# Projectability and eigenvalue error of a pseudo-atomic-orbital projection: limits and scaling

## Problem

At one wave vector, $N$ orthonormal Bloch states $\psi_n$ with energies $\varepsilon_n$ are projected on $M\ge N$ orthonormal orbitals $\phi_a$. Define

$$A_{an}=\langle\phi_a|\psi_n\rangle,\qquad E=\mathrm{diag}(\varepsilon_n),\qquad G=A^\dagger A .$$

The projectability is $P_n=G_{nn}=\sum_a|A_{an}|^2$ and the deficit is $q_n=1-P_n$. Take $G$ to be invertible. Let $B$ be $A$ with column $n$ divided by $\sqrt{P_n}$, and put $S=B^\dagger B$ and $Q=1-AG^{-1}A^\dagger$. For a chosen energy $\kappa$, compare

$$H_0=AEA^\dagger+\kappa\,(1-AA^\dagger),\qquad H_1=BEB^\dagger+\kappa\,Q .$$

Find the eigenvalue errors, their dimensionless parameters, their limits and their crossovers, and evaluate them for the following model.

**Model of MgO.** The orbitals are Bloch sums of Mg 3s and the three O 2p functions in the rock-salt lattice ($M=4$), orthonormalised with the cubic symmetry kept. Spin is omitted. The gap between the threefold valence edge $\varepsilon_v$ and the conduction edge $\varepsilon_c$, both at Γ, is $\Delta$ = 7.83 eV (compiled value, Miglio 2020). The model takes the conduction state to be totally symmetric and the valence states to transform like the components of a vector.

The assumed projectabilities are $P_c$ = 0.90 and $P_v$ = 0.98. The valence edge is assumed to lie 10 eV above the zero of energy, and $\kappa$ is assumed to lie 15 eV above the valence edge. All errors computed below belong to this model. The two-band results are derived for $\kappa\ge\varepsilon_c$ and $p\equiv P_v-P_c>0$.

## Solution

### (a) Spectra and the order of the error

With the projector $\Pi=\sum_a|\phi_a\rangle\langle\phi_a|$, the elements of $G$ are $\langle\psi_n|\Pi|\psi_m\rangle$, and $1-G$ is the corresponding matrix of the projector $1-\Pi$. Both matrices are positive semidefinite. The diagonal elements and the $2\times2$ minors of $1-G$ then give

$$0<P_n\le1,\qquad |G_{nm}|^2\le q_nq_m\quad(n\ne m).\tag{1}$$

For an $M\times N$ matrix $X$ with independent columns and any $N\times N$ matrix $T$,

$$(XTX^\dagger)\,X=X\,(TX^\dagger X).$$

Thus $XTX^\dagger$ has the eigenvalues of $TX^\dagger X$ on the column space of $X$, and it vanishes on the orthogonal complement. For both $X=A$ and $X=B$, the projector on that complement is $Q$.

Since $H_0=\kappa+A(E-\kappa)A^\dagger$, both Hamiltonians have $M-N$ null states at the energy $\kappa$. Their other eigenvalues are

$$\lambda^{(0)}\in\mathrm{spec}\,[\kappa+(E-\kappa)G],\qquad \lambda^{(1)}\in\mathrm{spec}\,(ES).\tag{2}$$

Write $d_n=\kappa-\varepsilon_n$. The diagonal elements of the first matrix are

$$\ell_n=P_n\varepsilon_n+(1-P_n)\kappa=\varepsilon_n+q_nd_n ,$$

and those of the second are $\varepsilon_n$, because $S_{nn}=1$. For distinct diagonal elements, perturbation theory to second order in the off-diagonal elements gives

$$\lambda_n^{(0)}-\varepsilon_n\simeq q_nd_n+\sum_{m\ne n}\frac{|G_{nm}|^2d_nd_m}{\ell_n-\ell_m},\qquad
\lambda_n^{(1)}-\varepsilon_n\simeq\sum_{m\ne n}\frac{|S_{nm}|^2\varepsilon_n\varepsilon_m}{\varepsilon_n-\varepsilon_m}.\tag{3}$$

Let all deficits be of order $t\ll1$. By (1), the off-diagonal elements are at most of order $t$.

**Result.** At fixed $\kappa$ and fixed distinct energies, $H_0$ has the first-order error $(1-P_n)(\kappa-\varepsilon_n)$. The error of $H_1$ is at most of order $t^2$ and does not depend on $\kappa$.

### (b) Dimensional analysis

Consider one conduction and one valence state, with $g=G_{cv}$ and $s=g/\sqrt{P_cP_v}$. The phase of $g$ can be absorbed in $\psi_v$. Let $\delta_0$ and $\delta_1$ be the upper eigenvalues in (2) minus $\varepsilon_c$.

The matrices $A$, $B$ and $Q$ are dimensionless, so the errors are homogeneous of degree one in $\varepsilon_c$, $\varepsilon_v$ and $\kappa$. These three energies leave two ratios,

$$x=\frac{\kappa-\varepsilon_v}{\Delta}=\frac{d_v}{\Delta},\qquad y=\frac{\varepsilon_v}{\Delta}.$$

Adding a constant $C$ to all three energies adds $C$ to $H_0$, so $\delta_0$ cannot depend on $y$. By (2), $\delta_1$ cannot depend on $x$. Therefore

$$\delta_0=\Delta\,F_0(x,P_c,P_v,|g|),\qquad \delta_1=\Delta\,F_1(y,|s|).$$

The same shift adds $C(BB^\dagger+Q)$ to $H_1$. This equals $C$ times the identity if and only if $S=1$. With overlapping columns, the error of $H_1$ therefore depends on the zero of energy.

### (c) The conduction-band minimum at Γ

The projector $\Pi$ commutes with the cubic group. By Schur's lemma, $G=\mathrm{diag}(P_c,P_v,P_v,P_v)$ when all four states are retained. Both matrices in (2) are then diagonal, and

$$\delta_0=q_cd_c=\Delta\,(1-P_c)(x-1),\qquad \delta_1=0.\tag{4}$$

The same errors result if the conduction state is retained alone, in which case three null states lie at $\kappa$. The model has $x$ = 1.92 and $d_c$ = 7.17 eV, so $\delta_0$ = 0.717 eV.

**Limits in $P_c$.** Equation (4) is linear in $P_c$, so neither limit has higher corrections. As $P_c\to1$, the level approaches $\varepsilon_c$ from above, at the distance $q_cd_c$. As $P_c\to0$, it approaches $\kappa$ from below, at the distance $P_cd_c$. It is midway between the two at $P_c=1/2$.

The eigenvector of both Hamiltonians represents the state $\Pi\psi_c/\sqrt{P_c}$. Its overlap with $\psi_c$ is $\sqrt{P_c}$ = 0.949, so $H_1$ corrects the energy and leaves the state unchanged.

**Tolerance.** An error below $\tau$ requires $q_cd_c<\tau$. For an assumed $\tau$ = 0.05 eV, the model's $d_c$ demands $P_c$ > 0.9930. Alternatively, the model's $P_c$ demands that $\kappa$, and any null states with it, lie within 0.500 eV of the conduction edge.

**The gap.** Both edges move, and the gap of $H_0$ at Γ is

$$L=\ell_c-\ell_v=P_c\Delta+p\,d_v=p\,\Delta\,(x+x_1),\qquad x_1=\frac{P_c}{p}.\tag{5}$$

In the model $L$ = 8.25 eV. The gap is too small below $x_0=q_c/p$ = 1.25 and too large above it. At $x_0$ the two edges have equal errors. Beyond $x_1$ = 11.2, the term proportional to $d_v$ exceeds the term proportional to $\Delta$.

### (d) Overlapping columns in $H_0$

Retain all four states and move along [100]. The conduction state and the longitudinal valence state now have the same symmetry, so $g$ may differ from zero. The two transverse states belong to another representation and decouple, which leaves a $2\times2$ problem.

In parts (d) and (e), $g$ is an independent parameter, and the energies and projectabilities keep their Γ values. The assumed value is $|g|$ = 0.03, below the bound $\sqrt{q_cq_v}$ = 0.0447 from (1).

The first matrix in (2) has diagonal elements $\ell_c$ and $\ell_v$, and the product of its off-diagonal elements is $|g|^2d_cd_v$. Its eigenvalues are

$$\lambda_\pm^{(0)}=\frac{\ell_c+\ell_v}{2}\pm\sqrt{\frac{L^2}{4}+|g|^2d_cd_v}.\tag{6}$$

Hence

$$\delta_0=q_cd_c+L\,f(\zeta),\qquad \zeta=\frac{4|g|^2d_cd_v}{L^2},\qquad f(z)=\frac{\sqrt{1+z}-1}{2}.\tag{7}$$

The function $f$ is increasing, with the expansions

$$f=\frac z4-\frac{z^2}{16}+O(z^3),\qquad f=\frac{\sqrt z}{2}-\frac12+\frac{1}{4\sqrt z}+O(z^{-3/2})\tag{8}$$

for small and large $z$. We place the crossover between them at $z=1$. Since $\zeta\ge0$, the estimate $q_cd_c$ is a lower bound on $\delta_0$. The model gives $\zeta$ = 0.00569 and $\delta_0$ = 0.729 eV.

**Small overlap.** Equations (5), (7) and (8) give

$$\delta_0=d_c\left[q_c+\frac{|g|^2}{p}\,\frac{x}{x+x_1}\right]+O(|g|^4).$$

The correction in the bracket reaches half its limiting value at $x=x_1$. The parameter $\zeta$ rises from zero at $x=1$ towards $4|g|^2/p^2$, which is 0.562 here. The expansion therefore covers all $\kappa\ge\varepsilon_c$ if $2|g|\ll p$.

**Small $d_c$.** As $\kappa\to\varepsilon_c$, we have $d_v\to\Delta$ and $L\to P_v\Delta$, so

$$\delta_0=\left(q_c+\frac{|g|^2}{P_v}\right)d_c+O(d_c^2/\Delta).\tag{9}$$

The slope is 0.1009.

**Large $\kappa$.** Put $R=\sqrt{p^2/4+|g|^2}$. The radicand in (6) is

$$R^2d_v^2+\left(\tfrac12P_cp-|g|^2\right)\Delta\,d_v+\tfrac14P_c^2\Delta^2 .$$

Expanding its root for $x\to\infty$ gives

$$\delta_0=\left(q_c+R-\frac p2\right)d_v-\Delta\left[1-\frac{P_c}{2}-\frac{P_cp-2|g|^2}{4R}\right]+O(\Delta^2/d_v).\tag{10}$$

The slope is 0.1100, and the subtracted constant is 1.56 eV. This slope equals one minus the smaller eigenvalue, $(P_c+P_v)/2-R$, of $G$. At large $\kappa$ the eigenvalues of $G$ thus take the place of the projectabilities.

If $q_c$, $q_v$ and $g$ are all scaled by $t$, the excess slope $R-p/2$ scales as $t$, just as $q_c$ does. Meanwhile $x_1$ grows as $1/t$ for small $t$. For $g\ne0$, the limits $t\to0$ and $\kappa\to\infty$ of $\delta_0/(t\,d_c)$ therefore do not commute.

### (e) The residual error of $H_1$

The matrix $ES$ has trace $\varepsilon_c+\varepsilon_v$ and determinant $\varepsilon_c\varepsilon_v(1-|s|^2)$. Solving the quadratic gives

$$\delta_1=\Delta\,f(\eta),\qquad \eta=\frac{4|s|^2\varepsilon_c\varepsilon_v}{\Delta^2}=4|s|^2y(y+1).\tag{11}$$

The valence level has the opposite error, because the trace is unchanged. The model gives $|s|$ = 0.0319, $\eta$ = 0.0119 and $\delta_1$ = 23.2 meV, which is within the tolerance $\tau$.

**Small $\eta$.** The leading term is $\delta_1\simeq|s|^2\varepsilon_c\varepsilon_v/\Delta$, with relative correction $-\eta/4$. For $\varepsilon_c\varepsilon_v>0$, the inequality $f(\eta)\le\eta/4$ and the bound (1) give

$$\delta_1\le\frac{q_cq_v}{P_cP_v}\,\frac{\varepsilon_c\varepsilon_v}{\Delta}.$$

This is 51.6 meV in the model, whatever the allowed value of $g$.

**Zero of energy.** The error vanishes if the zero lies at either band edge. It is negative for a zero inside the gap, with its minimum $\Delta f(-|s|^2)$ = −2.00 meV at midgap. The crossover $\eta=1$ occurs at

$$y_\pm=\frac{-1\pm\sqrt{1+|s|^{-2}}}{2},$$

where $y_+$ = 15.2 corresponds to $\varepsilon_v$ = 119 eV.

**Large $\eta$.** Equation (8) gives

$$\delta_1\simeq|s|\sqrt{\varepsilon_c\varepsilon_v}-\frac\Delta2+\frac{\Delta^2}{8|s|\sqrt{\varepsilon_c\varepsilon_v}}.$$

This regime is also reached by reducing the level spacing at a fixed mean energy $\bar\varepsilon=(\varepsilon_c+\varepsilon_v)/2$. Since $\varepsilon_c\varepsilon_v=\bar\varepsilon^2-\Delta^2/4$, the crossover spacing is

$$\Delta_\times=\frac{2|s\bar\varepsilon|}{\sqrt{1+|s|^2}},$$

which is 0.889 eV for the model's $s$ and $\bar\varepsilon$. As $\Delta\to0$, the error tends to $|s\bar\varepsilon|$ and is first order in the overlap. The second-order scaling found in (a) thus requires $|\eta|\ll1$.

**Large overlap.** Let $|s|\to1$ with $\varepsilon_c+\varepsilon_v\ne0$. One eigenvalue tends to the trace, and the other vanishes as $\varepsilon_c\varepsilon_v(1-|s|^2)/(\varepsilon_c+\varepsilon_v)$. By (1), this limit requires $P_cP_v\le q_cq_v$, that is $P_c+P_v\le1$, which the model does not satisfy.

**Each change taken alone.** The true projector without normalisation gives $AEA^\dagger+\kappa Q$. At $g=0$ its conduction level is $P_c\varepsilon_c$, so the first-order error $-q_c\varepsilon_c$ = −1.78 eV remains.

Normalisation without the true projector gives $H_B=\kappa+B(E-\kappa)B^\dagger$. This is $H_1$ with the zero of energy placed at $\kappa$, so (11) applies with $y=-x$:

$$\delta_B=\Delta\,f\big(4|s|^2x(x-1)\big).$$

This error is second order at fixed $\kappa$, but it becomes linear in $|s|\kappa$ well beyond $x=-y_-$ = 16.2. Normalisation thus removes the first-order term, and the true projector removes the dependence on $\kappa$.

| $d_v$ (eV) | $q_cd_c$ (eV) | $\delta_0$ (eV) | $\delta_B$ (eV) | $\delta_1$ (eV) |
|---|---|---|---|---|
| 10 | 0.217 | 0.219 | 0.00283 | 0.0232 |
| 15 | 0.717 | 0.729 | 0.0140 | 0.0232 |
| 100 | 9.22 | 9.75 | 1.06 | 0.0232 |
| 1000 | 99.2 | 108 | 28.1 | 0.0232 |

By (9), $\delta_0$ falls below $\delta_1$ when $d_c$ is less than about $\delta_1/(q_c+|g|^2/P_v)$ = 0.230 eV.

How far above the conduction edge can $\kappa$ lie before each error exceeds the tolerance $\tau$? The figure shows the three errors against $d_c$ at fixed $P_c$ = 0.90, $P_v$ = 0.98, $|g|$ = 0.03, $\Delta$ = 7.83 eV and $\varepsilon_v$ = 10 eV. The error $\delta_0$ grows almost in proportion to $d_c$ and passes $\tau$ near 0.50 eV, $\delta_B$ overtakes $\delta_1$ at $d_c=\varepsilon_v$ and passes $\tau$ somewhat further out, and only $\delta_1$ stays below $\tau$ for every $\kappa$.

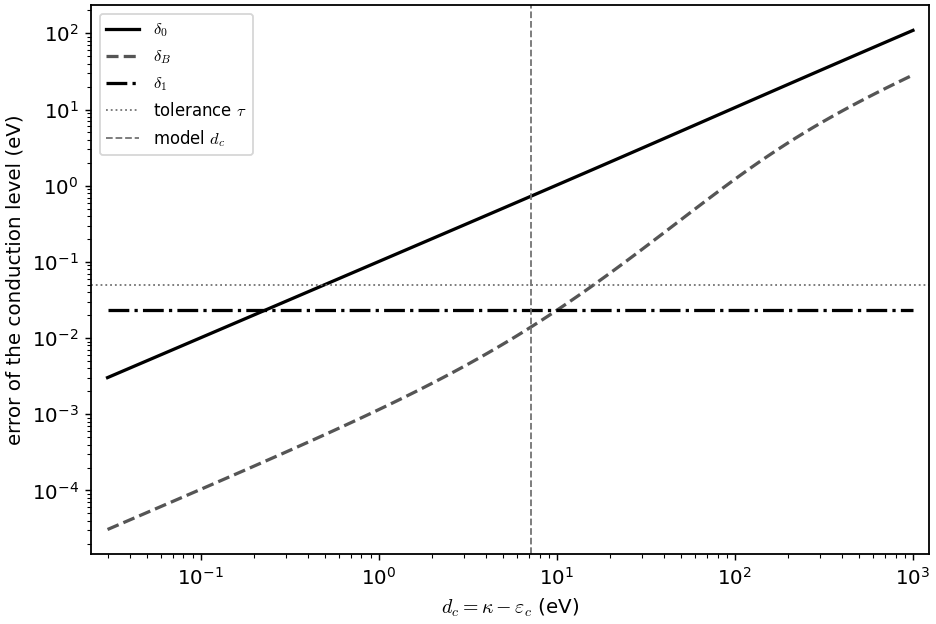

**Removing the residual.** The matrix $U=AG^{-1/2}$ satisfies $U^\dagger U=1$. By the identity in (a), $UEU^\dagger+\kappa Q$ has the eigenvalues $\varepsilon_n$, together with the null states at $\kappa$, for every invertible $G$.

### (f) Small wave vector: the band curvature

Along [100], assume the leading behaviour

$$\varepsilon_c(k)=\varepsilon_c+\frac{\hbar^2k^2}{2m},\qquad P_c(k)=P_c-r_1^2k^2,\qquad |g|=r_2|k| .$$

The assumed values are $m/m_e$ = 0.4, $r_1$ = 0.5 Å and $r_2$ = 0.1 Å. The variation of $\varepsilon_v$ and $P_v$ enters the conduction level multiplied by $|g|^2$, so it does not contribute at order $k^2$.

Insert these forms in $\ell_c=\kappa-P_cd_c$ and in the leading terms of (7) and (11). The coefficients of $k^2$ define the masses $m^{(0)}$ and $m^{(1)}$ of the two Hamiltonians:

$$\frac{m}{m^{(0)}}=P_c+\frac{2m}{\hbar^2}\,d_c\left(r_1^2+\frac{r_2^2d_v}{L}\right),\qquad
\frac{m}{m^{(1)}}=1+\frac{2m}{\hbar^2}\,\frac{r_2^2\,\varepsilon_c\varepsilon_v}{P_cP_v\Delta}.$$

The model gives $m/m^{(0)}$ = 1.102 and $m/m^{(1)}$ = 1.027.

For $d_c\to0$, the mass $m^{(0)}$ tends to $m/P_c$ and is too heavy. For large $\kappa$, the ratio $d_v/L$ tends to $1/p$, and $m^{(0)}$ falls as $1/d_c$. With $r_2=0$, the mass error changes sign at $d_c=q_c\hbar^2/(2mr_1^2)$, which is 3.81 eV.

For $H_1$, the energy at Γ is correct for any zero of energy. With $r_2\ne0$, the curvature is correct when $\varepsilon_c\varepsilon_v=0$, that is, when the zero is placed at one of the two band edges.